\section*{Question}

An n-channel transfer device joins a bitline to the sense node of a DRAM sense amplifier. The bitline is the source and the sense node is the drain. The gate and the p-type body are held at fixed potentials, and the device works in weak inversion. At $t=0$ the bitline, of constant capacitance $C$, stands at $V_0$ and begins to charge through the device.

\begin{enumerate}
\item[(a)] Derive the dependence of the current on the source voltage.
\item[(b)] Find the bitline voltage $V(t)$ for a saturated drain.
\item[(c)] Two data states start from slightly different bitline voltages. Find how their difference evolves, and show that its decay is not exponential.
\item[(d)] Find the signal that appears on a floating sense node.
\item[(e)] Bound the error made by treating the drain as saturated.
\item[(f)] Evaluate the results for a bitline of 300 fF whose lower data state starts at 1 $\mu$A.
\end{enumerate}

\section*{Conventions and premises}

All voltages are measured from the body. The elementary charge is $q>0$, and $U=kT/q$ is the thermal voltage. The current $I$ is positive when conventional current flows from drain to source, so a positive $I$ raises the bitline voltage. The premises are as follows.

\begin{enumerate}
\item The channel is long and uniform, with length $L$, width $W$ and constant electron mobility $\mu$. The temperature is uniform.
\item In weak inversion the charge of the mobile electrons is left out of the electrostatics. The potential $\psi(z)$ at depth $z$ in the channel is then set by the gate, the body and the ionised acceptors, and it is the same at every position $x$ between source and drain.
\item Electrons obey Boltzmann statistics. No electron current flows normal to the surface, so their quasi-Fermi potential $\varphi$ depends on $x$ alone. It equals $V$ at the source and $V_D$ at the drain.
\item The device follows its terminal voltages quasi-statically, so the current is the same at every $x$.
\item The transfer device supplies the whole current into $C$. Leakage and coupling from other moving nodes are left out, and charge sharing with the memory cell has ended before $t=0$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Current and source voltage (5 marks)}

Let $\psi$ be counted so that the electron concentration equals the intrinsic value $n_i$ where $\psi=\varphi$. Boltzmann statistics then give
\begin{equation}
n(x,z)=n_i\,e^{[\psi(z)-\varphi(x)]/U}.
\label{eq:n}
\end{equation}
Integration over depth gives the magnitude of the mobile charge per unit area,
\begin{equation}
Q_n(x)=Q_0\,e^{-\varphi(x)/U},\qquad
Q_0=q\,n_i\int e^{\psi(z)/U}\,dz .
\label{eq:Q}
\end{equation}
By premise 2, $Q_0$ depends on the gate voltage but not on $V$ or $V_D$. Since gate and body are fixed, $Q_0$ is constant during the transient.

Let $x$ run from source to drain. Drift and diffusion together give the electron current density $-q\mu n\,d\varphi/dx$ along $+x$. The current from drain to source has the opposite sign, so
\begin{equation}
I=W\mu\,Q_n\,\frac{d\varphi}{dx}.
\label{eq:local}
\end{equation}
Because $I$ does not depend on $x$, integration from $x=0$ to $x=L$ gives
\begin{equation}
I\,L=W\mu Q_0\int_{V}^{V_D}e^{-\varphi/U}\,d\varphi
=W\mu Q_0U\left(e^{-V/U}-e^{-V_D/U}\right).
\label{eq:int}
\end{equation}
With $K=W\mu Q_0U/L$, the current law is
\begin{equation}
I=K\left(e^{-V/U}-e^{-V_D/U}\right).
\label{eq:full}
\end{equation}
For a saturated drain the second exponential is dropped:
\begin{equation}
I(V)=K\,e^{-V/U}.
\label{eq:sat}
\end{equation}
The voltage scale in the exponent is $kT/q$, without a subthreshold slope factor. The coupling of the gate to the surface potential enters through $Q_0$, and hence through the constant $K$. The source voltage acts directly on the quasi-Fermi potential.

As $V$ rises, Eq.~(\ref{eq:Q}) shows that the mobile charge at the source end falls. A device that starts in weak inversion therefore does not enter strong inversion while the bitline charges.

\subsection*{(b) Bitline voltage (4 marks)}

Write $I_0=I(V_0)=K e^{-V_0/U}$. Charge conservation on the bitline and Eq.~(\ref{eq:sat}) give
\begin{equation}
C\,\frac{dV}{dt}=I_0\,e^{-(V-V_0)/U}.
\label{eq:ode}
\end{equation}
Separate the variables and integrate from the initial state:
\begin{equation}
\int_{V_0}^{V}e^{(V'-V_0)/U}\,dV'=\frac{I_0}{C}\int_0^t dt'
\quad\Longrightarrow\quad
U\left[e^{(V-V_0)/U}-1\right]=\frac{I_0t}{C}.
\label{eq:sep}
\end{equation}
Define the time constant
\begin{equation}
\tau=\frac{CU}{I_0}=\frac{CkT}{qI(V_0)} .
\label{eq:tau}
\end{equation}
Solving Eq.~(\ref{eq:sep}) for $V$ yields
\begin{equation}
V(t)=V_0+U\ln\left(1+\frac{t}{\tau}\right)
=V_0+\frac{kT}{q}\ln\left[1+\frac{qI(V_0)\,t}{CkT}\right].
\label{eq:V}
\end{equation}
Substitution into Eq.~(\ref{eq:sat}) gives the current during the transient,
\begin{equation}
I(t)=\frac{I_0}{1+t/\tau}.
\label{eq:It}
\end{equation}
Differentiating Eq.~(\ref{eq:V}) gives $C\,dV/dt=CU/(\tau+t)=I_0/(1+t/\tau)$. This agrees with Eq.~(\ref{eq:It}), and at $t=0$ the voltage is $V_0$, as required.

\subsection*{(c) Difference between two data states (5 marks)}

Let the lower state start at $V_0$ and the upper state at $V_0+\Delta_0$, with $\Delta_0>0$. Both use the same device, gate voltage and capacitance, hence the same $K$. Their initial currents differ, so the dependence of $I(V_0)$ on $V_0$ must be kept. To show it, multiply the integrated equation by $e^{V_0/U}/U$ and use $I_0e^{V_0/U}=K$:
\begin{equation}
e^{V(t)/U}=e^{V_0/U}+\frac{Kt}{CU}.
\label{eq:add}
\end{equation}
The last term is common to the two states. Let $\tau$ and $I_0$ refer to the lower state, and set $\theta=t/\tau$. Then $Kt/(CU)=\theta e^{V_0/U}$. Dividing Eq.~(\ref{eq:add}) for the upper state by the same equation for the lower state gives
\begin{equation}
e^{\Delta(t)/U}=\frac{e^{\Delta_0/U}+\theta}{1+\theta}
=1+\frac{e^{\Delta_0/U}-1}{1+\theta},
\label{eq:ratio}
\end{equation}
where $\Delta(t)$ is the upper minus the lower bitline voltage. Therefore
\begin{equation}
\Delta(t)=U\ln\left[1+\frac{e^{\Delta_0/U}-1}{1+\theta}\right].
\label{eq:finite}
\end{equation}
For $\Delta_0\ll U$, expand the exponential and then the logarithm to first order in $\Delta_0/U$:
\begin{equation}
\Delta(t)\simeq\frac{\Delta_0}{1+t/\tau}
=\frac{\Delta_0}{1+qI(V_0)t/(CkT)}.
\label{eq:small}
\end{equation}

The same law follows from the linearised equation of motion. Since $dI/dV=-I/U$, a small difference obeys
\begin{equation}
\frac{d\Delta}{dt}=-\frac{I(t)}{CU}\,\Delta=-\frac{\Delta}{\tau+t}.
\label{eq:var}
\end{equation}
Its integral is $\ln(\Delta/\Delta_0)=-\ln(1+t/\tau)$, which is Eq.~(\ref{eq:small}).

The relative decay rate is $1/(\tau+t)$. An exponential decay has a constant relative rate, whereas this rate falls with time because the current that equalises the two states falls too. For $t\gg\tau$ the difference follows $\Delta_0\tau/t$. If the conductance $I_0/U$ were frozen at its initial value, the difference would instead be $\Delta_0e^{-\theta}$. Both expressions have the same initial slope, but $e^\theta>1+\theta$ for $\theta>0$, so the frozen-conductance expression gives the smaller remaining difference at every later time.

\subsection*{(d) Signal on the sense node (3 marks)}

Let the sense node float with constant capacitance $C_s$ after being precharged to the same voltage $V_P$ in both states. The charge delivered to the bitline is drawn from this node:
\begin{equation}
V_D(t)=V_P-\frac{C}{C_s}\left[V(t)-V(0)\right].
\label{eq:VD}
\end{equation}
Equation~(\ref{eq:sat}) does not contain $V_D$, so the bitline solution remains valid while the drain voltage falls, provided that the drain stays saturated. Subtract Eq.~(\ref{eq:VD}) for the lower state from that for the upper state:
\begin{equation}
\Delta_D(t)=\frac{C}{C_s}\left[\Delta_0-\Delta(t)\right]
\simeq\frac{C}{C_s}\,\Delta_0\,\frac{\theta}{1+\theta}.
\label{eq:gain}
\end{equation}
The second form holds for $\Delta_0\ll U$. The upper bitline draws less charge, so its sense node ends higher and $\Delta_D$ has the sign of $\Delta_0$. The part of the difference still on the bitline is the part not yet transferred. To transfer a fraction $f$ of a small difference, with $0<f<1$, the time required is
\begin{equation}
t_f=\tau\,\frac{f}{1-f}.
\label{eq:tf}
\end{equation}
This time grows without bound as $f$ approaches 1.

\subsection*{(e) Error from the saturation premise (4 marks)}

Restore the omitted term of Eq.~(\ref{eq:full}), and keep $I_0=Ke^{-V_0/U}$ as the saturated initial current. The bitline voltage $\widetilde V$ and drain voltage $\widetilde V_D$ of the full law obey
\begin{equation}
C\frac{d\widetilde V}{dt}=I_0e^{-(\widetilde V-V_0)/U}(1-r),
\qquad r=e^{-(\widetilde V_D-\widetilde V)/U}.
\label{eq:r}
\end{equation}
Separation of variables gives
\begin{equation}
e^{(\widetilde V-V_0)/U}=1+\frac{1}{\tau}\int_0^t(1-r)\,dt'.
\label{eq:rint}
\end{equation}
Since $r>0$, the right-hand side is at most $1+\theta$, and hence $\widetilde V\le V$. Less charge has then left the sense node, so $\widetilde V_D\ge V_D$. The true drain-source voltage is therefore no smaller than that of the saturated solution. The latter falls with time, and at time $t$ it equals
\begin{equation}
G=V_P-V_0-\left(1+\frac{C}{C_s}\right)U\ln(1+\theta).
\label{eq:G}
\end{equation}
If $G>0$, it follows that $r\le\varepsilon=e^{-G/U}<1$ over the whole interval from 0 to $t$. Equation~(\ref{eq:rint}) then gives
\begin{equation}
0\le V-\widetilde V\le b,\qquad
b=U\ln\frac{1+\theta}{1+(1-\varepsilon)\theta}.
\label{eq:b}
\end{equation}
The upper state has a smaller initial current and thus a smaller $\theta$. If its final drain-source voltage is also larger, the same $b$ bounds its error. Each voltage error then lies between 0 and $b$, so the error of the difference $\Delta$ has magnitude at most $b$.

\subsection*{(f) Numerical illustration (4 marks)}

The bitline has $C$ = 300 fF, and the lower state starts at $I_0$ = 1 $\mu$A. Take $T$ = 300 K, an initial difference $\Delta_0$ = 2 mV and a transfer time $t$ = 40 ns. The model sense node has an assumed capacitance $C_s$ = 30 fF and an assumed initial drain-source voltage $V_P-V_0$ = 0.9 V in the lower state. The device is assumed to be in weak inversion at the starting current.

The thermal voltage is $U$ = 25.85 mV, and Eq.~(\ref{eq:tau}) gives
\begin{equation}
\tau=\frac{CU}{I_0}=7.76\ \mathrm{ns},\qquad
\theta=\frac{t}{\tau}=5.16.
\end{equation}
By Eq.~(\ref{eq:V}), the lower bitline has risen by
\begin{equation}
V(t)-V_0=U\ln(1+\theta)=47.0\ \mathrm{mV},
\end{equation}
and by Eq.~(\ref{eq:It}) its current has fallen to 0.162 $\mu$A.

The small-difference law, Eq.~(\ref{eq:small}), leaves 0.325 mV between the two bitlines. Equation~(\ref{eq:finite}), which keeps the finite size of $\Delta_0$, gives 0.336 mV. The frozen-conductance exponential would give 0.0115 mV. With the finite-difference value, Eq.~(\ref{eq:gain}) gives a sense-node signal of 16.6 mV.

The transfer time $t$ runs from 0 to 40 ns in the plot, which compares the bitline difference of Eq.~(\ref{eq:finite}) with the frozen-conductance exponential on a logarithmic scale, for fixed $C$ = 300 fF, $I_0$ = 1 $\mu$A, $T$ = 300 K and $\Delta_0$ = 2 mV. The exponential is a straight line, whereas $\Delta(t)$ flattens as its relative decay rate falls, and the gap between the two widens throughout the transfer.

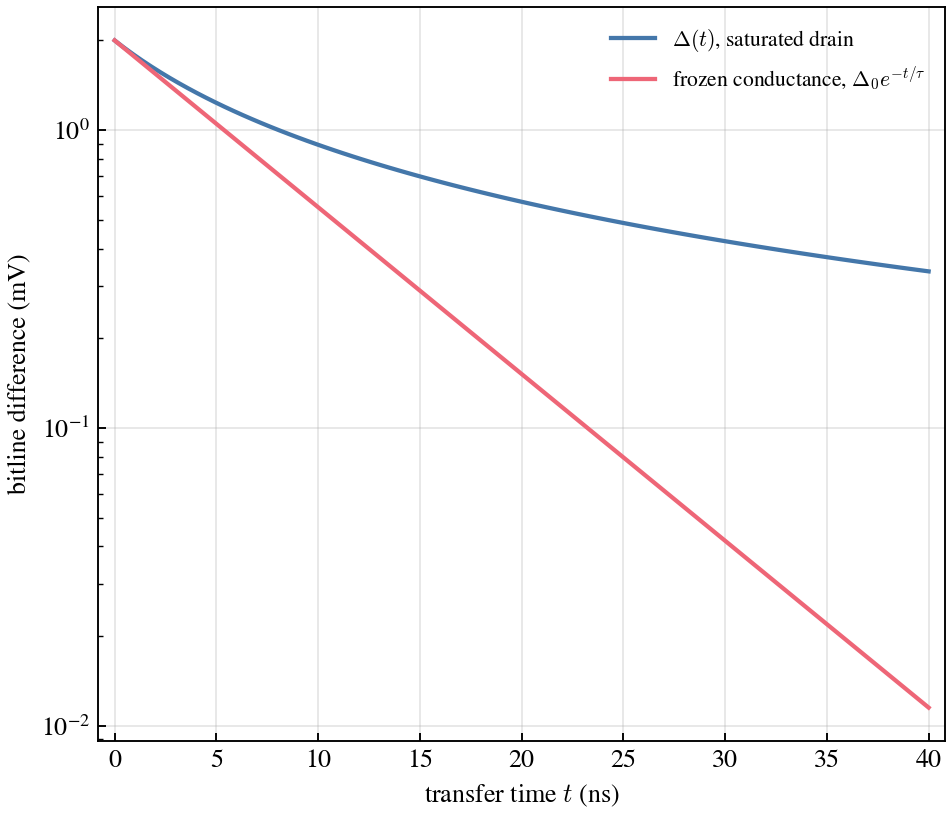

The lower state's final drain-source voltage is $G$ = 0.383 V, and that of the upper state is larger. Equation~(\ref{eq:b}) bounds the bitline error from the saturation premise by 7.9 nV, which is less than one thousandth of the remaining bitline difference. For this model, the transfer therefore leaves a difference of
\begin{equation}
\Delta(t)=0.336\ \mathrm{mV}
\end{equation}
on the bitlines after 40 ns.